# How much can a moving nucleus speed up decay?

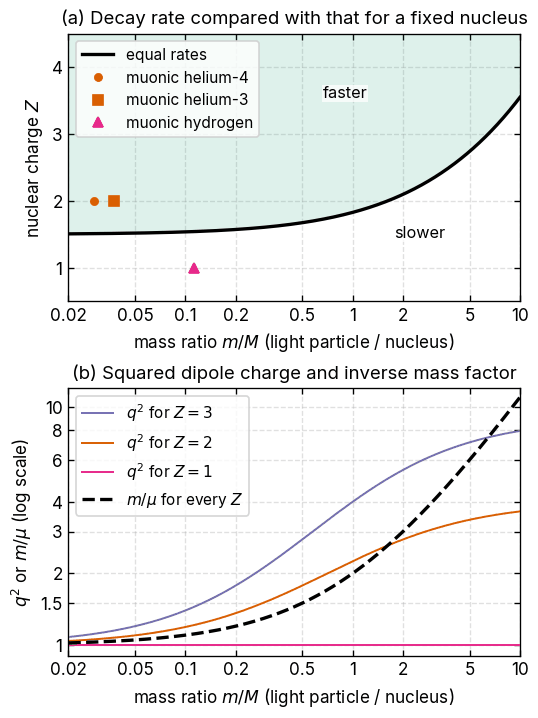

A particle of charge −1 and mass $m$ orbits a point nucleus of charge $Z$ and mass $M$. In this nonrelativistic Coulomb model, nuclear motion changes the electric-dipole decay rate in two ways: the squared effective dipole charge $q^2$ multiplies it, and $m/\mu$ divides it, where $\mu$ is the reduced mass.

Take a hypothetical ion with $Z=3$, keep $m$ fixed and vary $M$. Using panel (b), estimate the highest decay rate relative to that for a fixed nucleus.

- **A.** 1.2 times
- **B.** 2 times
- **C.** 4 times
- **D.** 8 times

**Answer: B.** On a logarithmic axis, equal vertical gaps mean equal ratios. The $Z=3$ curve stands farthest above the dashed one near equal masses; dividing their heights there gives about 2. For still lighter nuclei, $q^2$ levels off towards $Z^2=9$, while $m/\mu$ keeps growing.

**Why the others fail**

- **A** is the widest gap for $Z=2$.
- **C** is $q^2$ alone at the right mass ratio, without the division by $m/\mu$.
- **D** is the height of the $Z=3$ curve at the right edge. The dashed curve is higher there, so the decay is slower than for a fixed nucleus.